# Extra evaporation caused by beam-sweep temperature ripple

## 1. Premises and conventions

An electron beam runs round a closed track on a melt and heats each point of the track periodically. The quantity sought is the time-averaged evaporation rate, divided by the rate of a surface held steadily at the same mean temperature.

The coordinate $z$ is the depth, positive into the melt, with the free surface at $z=0$. The coordinate $s$ runs along the track, whose length is $\ell$. The sweep frequency is $f$. Define

$$\omega=2\pi f,\qquad K=\frac{2\pi}{\ell},\qquad \psi=\omega t-Ks .$$

Angle brackets denote the average over one period at a fixed position. An amplitude is half the peak-to-peak swing. The evaporation rate $J$ is counted in moles per unit area and time. $R$ is the gas constant and $L$ the molar latent heat of evaporation.

- **P1, melt.** The melt fills $0\le z\le d$, is at rest, and keeps its plane surface at $z=0$. Heat moves by Fourier conduction. The conductivity $k$, density $\rho$ and specific heat $c$ are constants. The diffusivity is $\kappa=k/(\rho c)$.
- **P2, geometry.** The track is treated as a straight line with period $\ell$ in $s$, and nothing varies across it. The bottom $z=d$ is held at the temperature $T_b$.
- **P3, heating.** The beam deposits the flux $q_a$ at $z=0$. The surface loses the heat $L$ per mole evaporated and has no other loss. The net flux $q=q_a-LJ$, conducted into the melt, is harmonic: $q=q_0+q_1\cos\psi$, with $q_1>0$.
- **P4, vapour.** The vapour is an ideal gas of molar mass $M$. The latent heat is constant, and the molar volume of the liquid is dropped against that of the vapour.
- **P5, evaporation.** The Hertz–Knudsen law holds at the instantaneous surface temperature, with a constant evaporation coefficient $\alpha$. No vapour returns to the surface.
- **P6, temperature range.** Throughout the cycle the surface temperature obeys $0<T\le L/(3R)$.

Two simplifications are added below, each with a bound on its error: S1, a deep melt under a long track (Section 3), and S2, a rate exponential in temperature (Section 4).

## 2. Temperature field

### Mean and ripple

By P1–P3 the temperature obeys

$$\frac{\partial T}{\partial t}=\kappa\left(\frac{\partial^2T}{\partial z^2}+\frac{\partial^2T}{\partial s^2}\right),\qquad -k\left.\frac{\partial T}{\partial z}\right|_{z=0}=q_0+q_1\cos\psi,\qquad T|_{z=d}=T_b . \tag{1}$$

The problem is linear. Write $T=\bar T(z)+\theta(z,s,t)$, where $\bar T$ carries $q_0$ and $T_b$, and the ripple $\theta$ carries $q_1$ and vanishes at the bottom.

The steady part has zero second derivative and slope $-q_0/k$. Hence $\bar T=T_b+q_0(d-z)/k$, with the surface value

$$T_0=T_b+\frac{q_0}{G},\qquad G=\frac{k}{d}. \tag{2}$$

### Approach to the periodic state

The difference of two solutions of (1) obeys the heat equation with zero flux at the top and zero value at the bottom. Expand it in the complete set

$$\cos\left[\left(n+\tfrac12\right)\frac{\pi z}{d}\right]e^{ijKs},\qquad n=0,1,2,\dots,\quad j\ \text{an integer}.$$

Substitution shows that each term decays at the rate $\kappa[(n+\frac12)^2\pi^2/d^2+j^2K^2]$. The slowest has $n=j=0$ and the decay time

$$\tau=\frac{4d^2}{\pi^2\kappa}. \tag{3}$$

Every solution therefore tends to the same periodic state. That state is the one treated from here on.

### Complex amplitude

Seek the ripple as $\theta=\mathrm{Re}[\hat\theta(z)e^{i\psi}]$. A time derivative becomes a factor $i\omega$, and a second derivative in $s$ a factor $-K^2$. The heat equation reduces to

$$\hat\theta''=\gamma^2\hat\theta,\qquad \gamma^2=K^2+\frac{i\omega}{\kappa},\qquad \mathrm{Re}\,\gamma>0 .$$

The solution that vanishes at $z=d$ is $C\sinh\gamma(d-z)$. The flux condition $-k\hat\theta'(0)=q_1$ gives $Ck\gamma\cosh\gamma d=q_1$. Thus

$$\hat\theta(z)=\frac{q_1}{k\gamma}\,\frac{\sinh\gamma(d-z)}{\cosh\gamma d},\qquad \hat\theta(0)=\frac{q_1}{k\gamma}\tanh\gamma d . \tag{4}$$

The ripple is harmonic in time, so $\langle\theta\rangle=0$. The temperature $T_0$ of (2) is therefore the mean surface temperature, whatever the value of $q_1$.

## 3. Ripple on a deep melt

Define the thermal penetration depth

$$\delta=\sqrt{\frac{2\kappa}{\omega}},\qquad\text{so that}\qquad \gamma^2\delta^2=K^2\delta^2+2i . \tag{5}$$

**S1.** Take the limits $d/\delta\to\infty$ and $K\delta\to0$.

The first limit turns the ratio of hyperbolic functions in (4) into $e^{-\gamma z}$. The second gives $\gamma=(1+i)/\delta$, because $(1+i)^2=2i$. Then

$$k\gamma=\frac{\sqrt2\,k}{\delta}\,e^{i\pi/4}=\sqrt{k\rho c\,\omega}\;e^{i\pi/4}.$$

Insert this in (4), multiply by $e^{i\psi}$ and take the real part:

$$\theta=A\,e^{-z/\delta}\cos\left(\psi-\frac z\delta-\frac\pi4\right),\qquad A=\frac{q_1}{\sqrt{k\rho c\,\omega}} . \tag{6}$$

The ripple falls by a factor $e$ over the depth $\delta$. At the surface it has the amplitude $A$ and lags the net flux by one eighth of a period:

$$T(0,s,t)=T_0+A\cos\varphi,\qquad \varphi=\psi-\frac\pi4 . \tag{7}$$

### Energy balance of the ripple

Integrate (6) over depth to get the oscillating heat content per unit area:

$$\rho c\int_0^\infty\theta\,dz=\rho c\,A\,\frac{\delta}{\sqrt2}\,\sin\psi=\frac{q_1}{\omega}\sin\psi .$$

Its time derivative is $q_1\cos\psi$, the oscillating flux supplied. The stored heat has an amplitude proportional to $\omega^{-1}$ and occupies an effective thickness $\delta/\sqrt2$ proportional to $\omega^{-1/2}$. Their quotient accounts for $A\propto\omega^{-1/2}$.

### Error of S1

From (5), $|\gamma|\delta=\sqrt2\,(1+K^4\delta^4/4)^{1/4}$. The surface amplitude in (4) is therefore

$$|\hat\theta(0)|=A\,\left(1+\frac{K^4\delta^4}{4}\right)^{-1/4}|\tanh\gamma d| . \tag{8}$$

The factor in parentheses is the reduction by conduction along the track. To bound the last factor, note that

$$(\mathrm{Re}\,\gamma)^2=\tfrac12\left(|\gamma^2|+K^2\right)\ge\frac{\omega}{2\kappa}=\frac1{\delta^2}.$$

Write $\tanh\gamma d-1=-2/(e^{2\gamma d}+1)$ and apply the triangle inequality to the denominator:

$$|\tanh\gamma d-1|\le\frac{2}{e^{2d/\delta}-1}. \tag{9}$$

The finite depth thus enters with an exponentially small weight in $d/\delta$, and the finite track length at fourth order in $K\delta$.

## 4. Evaporation rate as a function of temperature

Under P4 the Clausius–Clapeyron equation for the vapour pressure $p$ reads $d\ln p/dT=L/(RT^2)$. Integrate from $T_0$, where the pressure is $p_0$:

$$p(T)=p_0\exp\left[\frac LR\left(\frac1{T_0}-\frac1T\right)\right].$$

By P5 the rate and its value at the mean temperature are

$$J(T)=\frac{\alpha\,p(T)}{\sqrt{2\pi MRT}},\qquad J_0=\frac{\alpha\,p_0}{\sqrt{2\pi MRT_0}} . \tag{10}$$

Divide the two and take the logarithm:

$$g(T)\equiv\ln\frac{J(T)}{J_0}=\frac LR\left(\frac1{T_0}-\frac1T\right)-\frac12\ln\frac T{T_0}. \tag{11}$$

Call (11) the full law. Put $u=L/(RT)$, so that $du/dT=-u/T$, and differentiate three times:

$$g'=\frac{u-\frac12}{T},\qquad \beta\equiv-g''=\frac{2u-\frac12}{T^2},\qquad \beta'=-\frac{6u-1}{T^3}. \tag{12}$$

Since $J=J_0e^{g}$, the curvature of the rate itself is

$$\frac{J''}{J}=g'^2-\beta=\frac{u^2-3u+\frac34}{T^2}. \tag{13}$$

P6 means $u\ge3$. In this range (12) and (13) give four signs:

- $g'>0$: the rate rises with temperature.
- $\beta>0$: the logarithm of the rate is concave.
- $\beta'<0$: the size of that concavity falls with temperature.
- $J''>0$: the rate is strictly convex.

By Jensen's inequality, a strictly convex function of a fluctuating variable has a mean above its value at the mean. Hence $\langle J\rangle>J_0$: at a fixed mean temperature the ripple adds evaporation.

**S2.** Replace $g$ by its tangent at $T_0$. This gives the exponential law

$$J=J_0\,e^{b(T-T_0)},\qquad b=g'(T_0)=\frac{L}{RT_0^2}-\frac1{2T_0}. \tag{14}$$

The first term of $b$ is the logarithmic slope of the vapour pressure. The second comes from the factor $T^{-1/2}$ in (10). Its size relative to the first is $RT_0/(2L)$, so $b$ tends to $L/(RT_0^2)$ for $L\gg RT_0$.

## 5. Average over a sweep period

Insert the surface temperature (7) in (14):

$$J=J_0\,e^{x\cos\varphi},\qquad x=bA . \tag{15}$$

The rate swings between $J_0e^{-x}$ and $J_0e^{x}$, a ratio of $e^{2x}$. At fixed $s$ the phase $\varphi$ advances uniformly by $2\pi$ in one period. The enhancement factor is therefore

$$F\equiv\frac{\langle J\rangle}{J_0}=\frac1{2\pi}\int_0^{2\pi}e^{x\cos\varphi}\,d\varphi .$$

**Step 1.** Expand the exponential. The series converges uniformly in $\varphi$, so it may be averaged term by term:

$$F=\sum_{m=0}^\infty\frac{x^m}{m!}\,\langle\cos^m\varphi\rangle .$$

**Step 2.** Write the cosine with exponentials and use the binomial theorem:

$$\cos^m\varphi=\frac1{2^m}\sum_{j=0}^m\binom mj e^{i(m-2j)\varphi}.$$

A term averages to zero unless $m=2j$. Odd powers thus drop out, and for $m=2n$ the middle term remains:

$$\langle\cos^{2n}\varphi\rangle=\frac{(2n)!}{4^n\,(n!)^2}.$$

**Step 3.** Insert this in the series. The factor $(2n)!$ cancels:

$$F=\sum_{n=0}^\infty\frac{(x^2/4)^n}{(n!)^2}=1+\frac{x^2}{4}+\frac{x^4}{64}+\dots \tag{16}$$

This is the defining series of the modified Bessel function $I_0(x)$.

**Result.** Under P1–P6, S1 and S2, in the periodic state,

$$\boxed{\;\frac{\langle J\rangle}{J_0}=I_0(bA),\qquad A=\frac{q_1}{\sqrt{k\rho c\,\omega}},\qquad b=\frac{L}{RT_0^2}-\frac1{2T_0}\;} \tag{17}$$

The reference rate $J_0$ is that of a steady surface at the same mean temperature $T_0$.

## 6. Consequences

**Independent parameters.** The factor contains neither $p_0$ nor $\alpha$, which cancel in the ratio. The three thermal properties enter through the product $k\rho c$.

**Whole track.** The rate depends on $s$ and $t$ through $\psi$ alone. An average along the track at a fixed time therefore equals the time average at a fixed point. The total evaporation from the track is constant in time and is raised by the same factor.

**Without S1.** The surface ripple (4) is harmonic for any depth and track length. Section 5 then holds with $A$ replaced by $|\hat\theta(0)|$ from (8).

**Bounds.** All terms of (16) are positive, and $(n!)^2\ge n!$. Keeping two terms gives a lower bound, and comparison with the exponential series gives an upper bound:

$$1+\frac{x^2}{4}\le I_0(x)\le e^{x^2/4}. \tag{18}$$

**Small ripple.** Both bounds agree at order $x^2$. To this order

$$F-1=\frac{b^2A^2}{4}=\frac{b^2q_1^2}{4k\rho c\,\omega}. \tag{19}$$

The excess is then quadratic in the flux amplitude and inversely proportional to the sweep frequency.

**Sweep frequency for a given tolerance.** Require $F-1\le r$ at fixed $q_1$ and $T_0$. By the upper bound in (18) it suffices that $x^2\le4\ln(1+r)$. Insert $x^2=b^2q_1^2/(2\pi f\,k\rho c)$ and solve for the frequency:

$$f\ge f_r=\frac{b^2q_1^2}{8\pi\,k\rho c\,\ln(1+r)} . \tag{20}$$

**Harmonics of the rate.** The modified Bessel functions of integer order have the integral representation $I_n(x)=\langle e^{x\cos\varphi}\cos n\varphi\rangle$. The rate (15) is even in $\varphi$, so its Fourier series is

$$J=J_0\left[I_0(x)+2\sum_{n=1}^\infty I_n(x)\cos n\varphi\right]. \tag{21}$$

A harmonic temperature ripple thus produces all multiples of the sweep frequency in the local rate.

## 7. Error of the exponential law

Keep the ripple (7), but average the full law (11). With $u_0=L/(RT_0)$ and $a=A/T_0$, the enhancement becomes

$$F_{\mathrm{full}}=\frac1{2\pi}\int_0^{2\pi}\frac{\exp\left[u_0\left(1-\dfrac{1}{1+a\cos\varphi}\right)\right]}{\sqrt{1+a\cos\varphi}}\,d\varphi . \tag{22}$$

### Bounds at finite amplitude

In this section $\theta=A\cos\varphi$ is the surface ripple. Taylor's theorem with the Lagrange remainder gives

$$g(T_0+\theta)=b\theta-\tfrac12\beta(\xi)\,\theta^2 ,$$

where $\xi$ lies between $T_0$ and $T_0+\theta$. By Section 4, $\beta$ is positive and decreasing. Hence $0<\beta(\xi)\le\beta_m$, with $\beta_m=\beta(T_0-A)$.

Exponentiate, and use $1-y\le e^{-y}\le1$ for $y\ge0$:

$$e^{b\theta}\left(1-\tfrac12\beta_m\theta^2\right)\le\frac{J}{J_0}\le e^{b\theta}.$$

Average over a period. The identity $\cos^2\varphi=\frac12(1+\cos2\varphi)$ and the integral representation of $I_n$ give $\langle\theta^2e^{b\theta}\rangle=\frac12A^2[I_0(x)+I_2(x)]$. Therefore

$$I_0(x)-\tfrac14\beta_mA^2\,[I_0(x)+I_2(x)]\le F_{\mathrm{full}}\le I_0(x). \tag{23}$$

The Bessel factor is an upper bound on the enhancement under the full law. Condition (20) is thus sufficient for the full law too.

### Small amplitude

Expand the rate about $T_0$ with (13), writing $\beta_0=\beta(T_0)$:

$$\frac J{J_0}=1+b\theta+\tfrac12(b^2-\beta_0)\,\theta^2+\dots$$

Odd powers of $\theta$ average to zero, and $\langle\theta^2\rangle=A^2/2$. So

$$F_{\mathrm{full}}-1=\tfrac14(b^2-\beta_0)A^2+O(A^4).$$

Divide by (19) and insert (12):

$$\lim_{A\to0}\frac{F_{\mathrm{full}}-1}{F-1}=1-\frac{\beta_0}{b^2}=1-\frac{2u_0-\frac12}{\left(u_0-\frac12\right)^2}. \tag{24}$$

The curvature of $\ln J$ enters at the same order in $A$ as the excess itself. The relative error of the excess therefore stays finite as the ripple vanishes. For large $u_0$ it approaches $2/u_0=2RT_0/L$.

## 8. Relation to the absorbed beam flux

### Oscillating part

P3 prescribes the net flux. The absorbed flux that produces it is $q_a=q+LJ$. Under S1 and S2, equation (21) gives

$$q_a=q_0+LJ_0I_0(x)+q_1\cos\psi+2LJ_0\sum_{n=1}^\infty I_n(x)\cos n\left(\psi-\frac\pi4\right). \tag{25}$$

Since $J>0$, the condition $q_1\le q_0$ suffices to keep $q_a$ positive throughout the cycle.

The fundamental of (25) has the complex amplitude $q_1+2LJ_0I_1(x)e^{-i\pi/4}$. Its modulus is

$$q_{a1}=q_1\sqrt{1+\sqrt2\,\epsilon+\epsilon^2},\qquad \epsilon=\frac{2LJ_0I_1(x)}{q_1}. \tag{26}$$

The second harmonic has the amplitude $q_{a2}=2LJ_0I_2(x)$. For $\epsilon\ll1$, the amplitude $q_1$ in (17) may be read as the absorbed amplitude, with a relative error $\epsilon/\sqrt2$ at first order.

### Comparison at equal mean power

By (25), holding $T_0$ fixed while the ripple is switched on takes the extra mean flux $LJ_0(F-1)$. Now hold the mean absorbed flux fixed instead.

Without ripple the surface is at $T_0$, and (2) gives

$$\langle q_a\rangle=G(T_0-T_b)+LJ_0 .$$

With ripple, let the mean surface temperature settle at $T_0+\Delta$. The amplitude $A$ is unchanged by this shift, because (6) does not contain the mean temperature. Keep the exponential law (14), expanded about $T_0$. The mean rate relative to the ripple-free pool is then

$$Y\equiv\frac{\langle J\rangle}{J_0}=e^{b\Delta}I_0(x),$$

and the mean balance reads

$$\langle q_a\rangle=G(T_0+\Delta-T_b)+LJ_0Y .$$

Subtract the two balances:

$$b\Delta=-\eta\,(Y-1),\qquad \eta=\frac{bLJ_0}{G}. \tag{27}$$

Here $\eta$ is the temperature derivative of the evaporative loss divided by that of the conducted flux. Eliminate $\Delta$ with $\ln Y=b\Delta+\ln I_0(x)$:

$$\ln Y+\eta\,(Y-1)=\ln I_0(x). \tag{28}$$

The left side increases with $Y$. It is zero at $Y=1$ and exceeds the right side at $Y=I_0(x)$. There is thus one root, with $1<Y<I_0(x)$, and (27) gives $\Delta<0$. The mean temperature drops, and part of the excess remains.

Exponentiate (28) and multiply by $\eta e^{\eta}$ to get $\eta Ye^{\eta Y}=\eta e^{\eta}I_0(x)$. With the principal branch of the Lambert function, defined by $W(y)e^{W(y)}=y$,

$$Y=\frac1\eta\,W\!\left(\eta\,e^{\eta}I_0(x)\right). \tag{29}$$

For small ripple, put $\ln Y\simeq Y-1$ and $\ln I_0\simeq x^2/4$ in (28). To order $x^2$,

$$Y-1=\frac{x^2}{4(1+\eta)} .$$

At equal mean power the excess (19) is thus divided by $1+\eta$.

## 9. Illustration: a model aluminium pool swept at 100 Hz

The conditions are a mean surface temperature $T_0$ = 1800 K, a bottom temperature $T_b$ = 1000 K, a depth $d$ = 5 mm and a track length $\ell$ = 30 mm. The net flux amplitude is $q_1$ = 1.5 × 10⁷ W/m². The atomic mass is 26.98 amu.

The properties of the melt are assumed round values, and the results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Conductivity $k$ | 100 W/(m K) |
| Density $\rho$ | 2400 kg/m³ |
| Specific heat $c$ | 1200 J/(kg K) |
| Latent heat $L$ | 300 kJ/mol |
| Vapour pressure $p_0$ at $T_0$ | 100 Pa |
| Evaporation coefficient $\alpha$ | 1 |

**Mean state.** Equation (2) gives $q_0$ = 1.60 × 10⁷ W/m². This exceeds $q_1$, so the absorbed flux stays positive. Equation (10) gives $J_0$ = 1.99 mol/(m² s), a mass flux of 53.6 g/(m² s). The periodic state is approached with the time constant $\tau$ = 0.292 s.

**Ripple.** With $\omega$ = 628 rad/s and $\kappa$ = 3.47 × 10⁻⁵ m²/s, the penetration depth is $\delta$ = 0.332 mm. Equation (6) gives $A$ = 35.3 K. At the hottest instant $u$ = 19.7, which is above 3 as P6 requires.

**Check of S1.** Here $d/\delta$ = 15.0 and $K\delta$ = 0.0696. By (8), conduction along the track lowers the amplitude by the fraction 1.5 × 10⁻⁶. By (9), the finite depth changes it by a fraction of at most 1.7 × 10⁻¹³.

**Enhancement.** The two terms of (14) give $b$ = 0.01086 K⁻¹, of which the vapour pressure alone would give 0.01114 K⁻¹. Then $x=bA$ = 0.383, and the local rate swings by a factor of 2.15 in each cycle. Equation (17) gives $F$ = 1.0370, an extra mass flux of 1.98 g/(m² s).

**Check of S2.** The bounds (23) place $F_{\mathrm{full}}$ between 1.0327 and 1.0370. Quadrature of (22) gives 1.0330. The ratio of the two excesses is 0.892, against the small-amplitude limit 0.896 from (24).

**Absorbed flux.** Equation (26) gives $\epsilon$ = 0.0155. The absorbed fundamental exceeds $q_1$ by 1.1 %, and the second harmonic is 0.15 % of $q_1$.

**Equal mean power.** With $\eta$ = 0.323, equation (29) gives $Y$ = 1.0277. By (27) the mean surface temperature drops by 0.83 K.

| Rate law | Held fixed | Extra evaporation |
|---|---|---|
| Exponential, (17) | mean temperature | 3.7 % |
| Full, (22) | mean temperature | 3.3 % |
| Exponential, (29) | mean absorbed flux | 2.8 % |

By (20), raising the sweep frequency from 100 Hz to $f_r$ = 368 Hz at the same $q_1$ and $T_0$ suffices to bring the extra evaporation of the model pool below 1 %.

The plot below shows the extra evaporation against the sweep frequency for the three cases of the table, with $q_1$ = 1.5 × 10⁷ W/m² and $T_0$ = 1800 K. All three excesses fall nearly as $1/f$, and both the full law ($F_{\mathrm{full}}$) and the comparison at equal mean power ($Y$) stay below the Bessel result $F$. The excess $F-1$ meets the tolerance $r$ = 1 % close to $f_r$ = 368 Hz, and the other two meet it at lower frequencies.

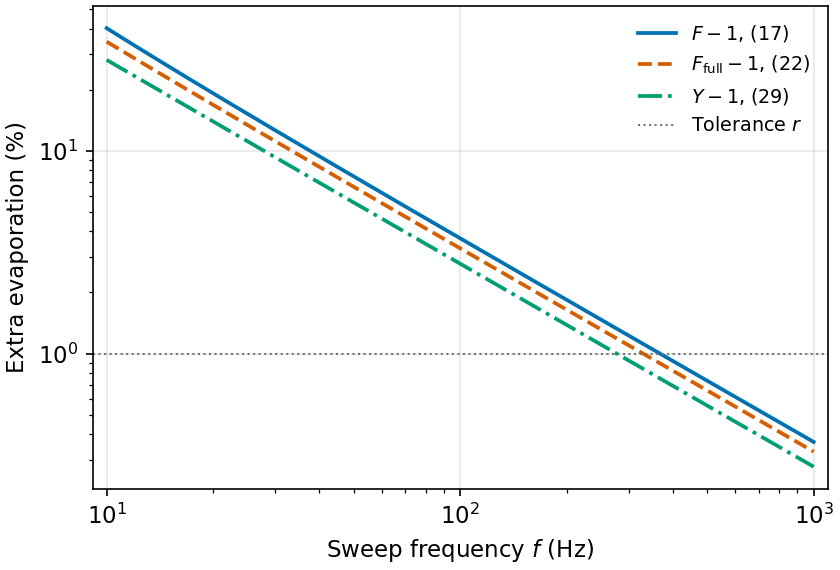

